# Appendix: Activities in an interstitial solution (M)$_a$(C,Va)$_c$

**Conventions.** One formula unit has $a$ sites filled by the metal M and $c$ interstitial sites, each holding an atom C or a vacancy Va. The fraction of interstitial sites filled by C is $y$. The mole fraction $x=n_C/(n_C+n_M)$ counts atoms and leaves out vacancies. Energies $G$, $G_{M:C}$, $G_{M:Va}$ and $L$ refer to one mole of formula units, chemical potentials to one mole of atoms. Temperature $T$ and pressure are fixed unless a variation of $T$ is stated. The end-member energies $G_{M:C}$ (all interstitial sites filled) and $G_{M:Va}$ (all empty) and the interaction parameter $L$ do not depend on $y$.

## Problem 1. Site fraction and Gibbs energy

Express $y$ through $x$. Then write the Gibbs energy $G(y)$ for random occupation of the interstitial sites, with an excess term $Ly(1-y)$.

**Solution.** In $N$ moles of formula units there are $n_M=aN$ moles of M and $n_C=cyN$ moles of C. Hence

$$x=\frac{cy}{a+cy},\qquad y=\frac{a\,n_C}{c\,n_M}=\frac{a}{c}\,\frac{x}{1-x}. \tag{1}$$

Since $y\le 1$, the composition is bounded by $x\le c/(a+c)$.

The M sublattice has one arrangement and contributes no configurational entropy. If $N_s$ interstitial sites hold $yN_s$ atoms, the number of arrangements is $N_s!/[(yN_s)!\,((1-y)N_s)!]$. For large $N_s$, Stirling's formula turns its logarithm into $-N_s[y\ln y+(1-y)\ln(1-y)]$. One mole of formula units has $c$ moles of these sites, so the entropy is $-cR[y\ln y+(1-y)\ln(1-y)]$. Adding the end members, weighted by their fractions, and the excess term gives

$$G(y)=(1-y)G_{M:Va}+yG_{M:C}+cRT\,[y\ln y+(1-y)\ln(1-y)]+Ly(1-y). \tag{2}$$

## Problem 2. The two chemical potentials

Derive $\mu_C$ and $\mu_M$ from (2), and check them against the Gibbs–Duhem relation.

**Solution.** The Gibbs energy of the whole phase is $\mathcal G=(n_M/a)\,G(y)$, with $y=a\,n_C/(c\,n_M)$. Its derivatives are taken at fixed amount of the other element. From

$$\frac{\partial y}{\partial n_C}=\frac{a}{c\,n_M},\qquad \frac{\partial y}{\partial n_M}=-\frac{y}{n_M}$$

it follows that

$$\mu_C=\frac{G'(y)}{c},\qquad \mu_M=\frac{G(y)-y\,G'(y)}{a}. \tag{3}$$

The derivative of (2) is

$$G'(y)=G_{M:C}-G_{M:Va}+cRT\ln\frac{y}{1-y}+L(1-2y).$$

In $G-yG'$ the logarithms combine to $cRT\ln(1-y)$, and the excess terms to $L[y(1-y)-y(1-2y)]=Ly^2$. Therefore

$$\mu_C=\frac{G_{M:C}-G_{M:Va}}{c}+RT\ln\frac{y}{1-y}+\frac{L(1-2y)}{c}, \tag{4}$$

$$\mu_M=\frac{G_{M:Va}}{a}+\frac{c}{a}\,RT\ln(1-y)+\frac{L\,y^2}{a}. \tag{5}$$

The factor $c/a$ in (5) is the number of interstitial sites that each added M atom brings with it.

The Gibbs–Duhem relation $n_C\,d\mu_C+n_M\,d\mu_M=0$ becomes $cy\,\mu_C'+a\,\mu_M'=0$. Here

$$cy\,\mu_C'=\frac{cRT}{1-y}-2Ly,\qquad a\,\mu_M'=-\frac{cRT}{1-y}+2Ly,$$

and the sum vanishes.

## Problem 3. Activities and the ideal fcc solution

Define $a_C$ relative to a reference state of C with potential $\mu_C^{\rm ref}$, and $a_M$ relative to M with empty interstitial sites. Find both activities, and specialise to an fcc metal whose octahedral sites take up C, with $L=0$.

**Solution.** With $a_i=\exp[(\mu_i-\mu_i^{\rm ref})/RT]$ and

$$D=\frac{G_{M:C}-G_{M:Va}}{c}-\mu_C^{\rm ref},$$

equations (4) and (5) give

$$a_C=\frac{y}{1-y}\exp\frac{D+L(1-2y)/c}{RT},\qquad a_M=(1-y)^{c/a}\exp\frac{Ly^2}{aRT}. \tag{6}$$

The cubic fcc cell contains $8/8+6/2=4$ atoms. Its octahedral sites are the cell centre and the midpoints of the 12 edges, each shared by four cells, so there are $1+12/4=4$. Thus $c/a=1$, and the formula unit is chosen with $a=c=1$. Then $y=x/(1-x)$ and $1-y=(1-2x)/(1-x)$, so that for $L=0$

$$a_C=e^{D/RT}\,\frac{x}{1-2x},\qquad a_M=\frac{1-2x}{1-x}. \tag{7}$$

The carbon activity is proportional to $x/(1-2x)$. It grows without bound as $x\to 1/2$, where the last interstitial site is filled.

For $L\neq0$ and $a=c=1$, the dilute limit of (6) is $a_C\to K x$ with $K=e^{(D+L)/RT}$. The activity coefficient relative to this Henry's law line is

$$\gamma=\frac{a_C}{Kx}=\frac{1}{1-2x}\,\exp\!\left(-\frac{2Ly}{RT}\right). \tag{8}$$

The first factor is the product of $1/(1-y)$, which comes from site blocking, and $1/(1-x)=y/x$, which converts from $y$ to $x$. The second factor comes from the interaction.

## Problem 4. The miscibility gap

Let $L$ be independent of temperature. Show that a gap exists for $L>0$ below $T_c=L/(2cR)$ and find its boundaries. Evaluate them for a model titanium nitride film (Ti)$_1$(N,Va)$_1$, in which N takes the place of C, with an assumed $L$ of 20 kJ/mol, at 1000 K.

**Solution.** Two compositions coexist if both chemical potentials agree. By (3), this means equal $G'$ and equal $G-yG'$, which is a common tangent to $G(y)$. The curvature is

$$G''(y)=\frac{cRT}{y(1-y)}-2L. \tag{9}$$

Since $y(1-y)\le 1/4$, the first term is at least $4cRT$. For $L\le 0$, or for $L>0$ and $T>L/(2cR)$, the curvature is positive throughout $0<y<1$. Then $G$ is strictly convex, no two points share a tangent, and there is no gap.

For $L>0$ and $T<T_c=L/(2cR)$ the curvature is negative at $y=1/2$. The part of $G$ linear in $y$ does not affect which points share a tangent. The remainder,

$$g(y)=cRT[y\ln y+(1-y)\ln(1-y)]+Ly(1-y),$$

is symmetric about $y=1/2$. Set $y=(1-m)/2$ with $0<m<1$. The condition $g'(y)=0$ reads $-2cRT\,\mathrm{artanh}\,m+Lm=0$, or

$$T=T_c\,\frac{m}{\mathrm{artanh}\,m}. \tag{10}$$

The series $\mathrm{artanh}(m)/m=1+m^2/3+m^4/5+\dots$ rises steadily from 1 without bound, so each $T<T_c$ has one solution $m$. Near $y=0$ the slope $g'$ tends to $-\infty$, and $y=1/2$ is a maximum. Hence the two points

$$y_1=\frac{1-m}{2},\qquad y_2=\frac{1+m}{2}$$

are minima of equal depth. The horizontal line through them is the common tangent, and it forms the straight part of the lower convex hull of $g$. As $T\to T_c$ from below, $m\to 0$ and the gap closes at $y=1/2$.

For the model film, $T_c$ = 1200 K. At 1000 K equation (10) gives $m$ = 0.662, and the coexisting site fractions are $y_1$ = 0.169 and $y_2$ = 0.831. By (1), the nitrogen mole fractions are 0.145 and 0.454. The gap is symmetric in $y$ but not in $x$, where its critical point lies at $x=1/3$.

## Problem 5. Carbon in austenite

Austenite is the fcc solution of carbon in iron. Treat it as (Fe)$_1$(C,Va)$_1$ at 1273 K with 1.0 mass percent of carbon. The reference state of carbon is graphite. The model parameters are assumed: $D$ = 55 kJ/mol and $L$ = −30 kJ/mol. The atomic masses are $m_{Fe}$ = 55.845 amu and $m_C$ = 12.011 amu. Find the activities of both elements, the activity coefficient of carbon, and the carbon content at which the model solution is saturated with graphite.

**Solution.** *Composition.* For $a=c$ the site fraction equals the atomic ratio. With the mass fraction $w$ of carbon,

$$y=\frac{n_C}{n_{Fe}}=\frac{w}{1-w}\,\frac{m_{Fe}}{m_C}. \tag{11}$$

This gives $y$ = 0.0470 and $x=y/(1+y)$ = 0.0449.

*Activities.* Equation (6) with $a=c=1$ yields

$$a_C=\frac{y}{1-y}\exp\frac{D+L(1-2y)}{RT},\qquad a_{Fe}=(1-y)\exp\frac{Ly^2}{RT}.$$

The values are $a_C$ = 0.682 and $a_{Fe}$ = 0.947. Iron is referred to carbon-free fcc iron at the same temperature and pressure.

*Activity coefficient.* In (8) the factor $1/(1-2x)$ is 1.10, and the interaction factor $\exp(-2Ly/RT)$ is 1.31. Their product is $\gamma$ = 1.43. Both factors exceed 1, the second because $L<0$. For these parameters the interaction factor is the larger one. The coefficient $\gamma$ does not depend on $D$.

*Saturation.* Equilibrium with graphite requires $a_C=1$, that is

$$\ln\frac{y_s}{1-y_s}+\frac{D+L(1-2y_s)}{RT}=0. \tag{12}$$

Because $L<0$, the curvature (9) is positive. By (3), $\mu_C$ then rises steadily with $y$. It runs from $-\infty$ to $+\infty$, so (12) has one root. The root is $y_s$ = 0.0621. Solving (11) for the mass fraction gives

$$w_s=\frac{y_s m_C}{m_{Fe}+y_s m_C},$$

which is 1.32 mass percent of carbon. The given composition lies below this limit, in agreement with $a_C<1$. The same positive curvature excludes a miscibility gap within this model austenite at any temperature for which $L$ stays negative.

Compared with the full carbon activity from (6), Henry's law line $Kx$ is too low, and the factor $1/(1-2x)$ makes up only the smaller part of the difference. The three curves are drawn against the carbon content at 1273 K, with $D$ = 55 kJ/mol and $L$ = −30 kJ/mol held fixed. The full curve reaches the graphite value $a_C=1$ at 1.32 mass percent of carbon, where Henry's law gives only 0.62.

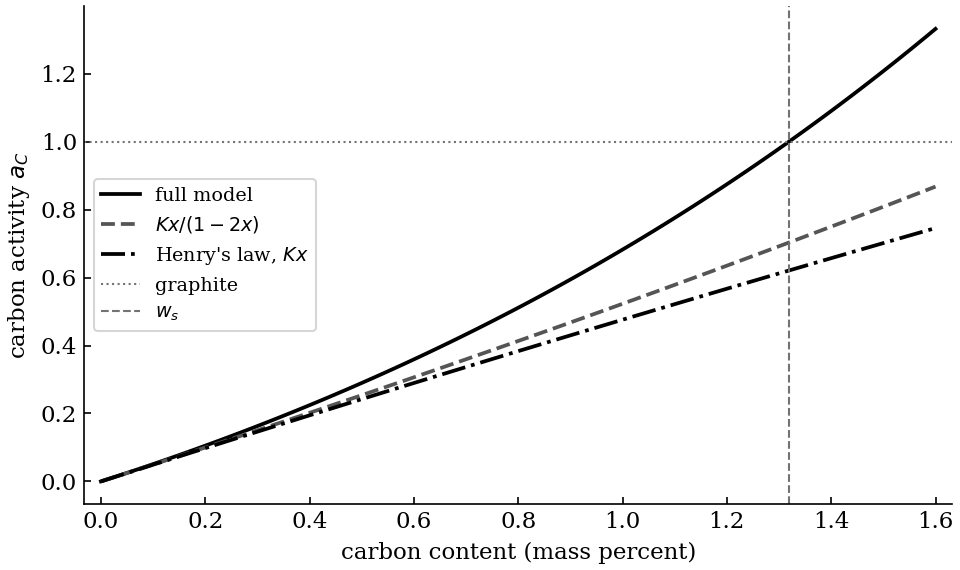

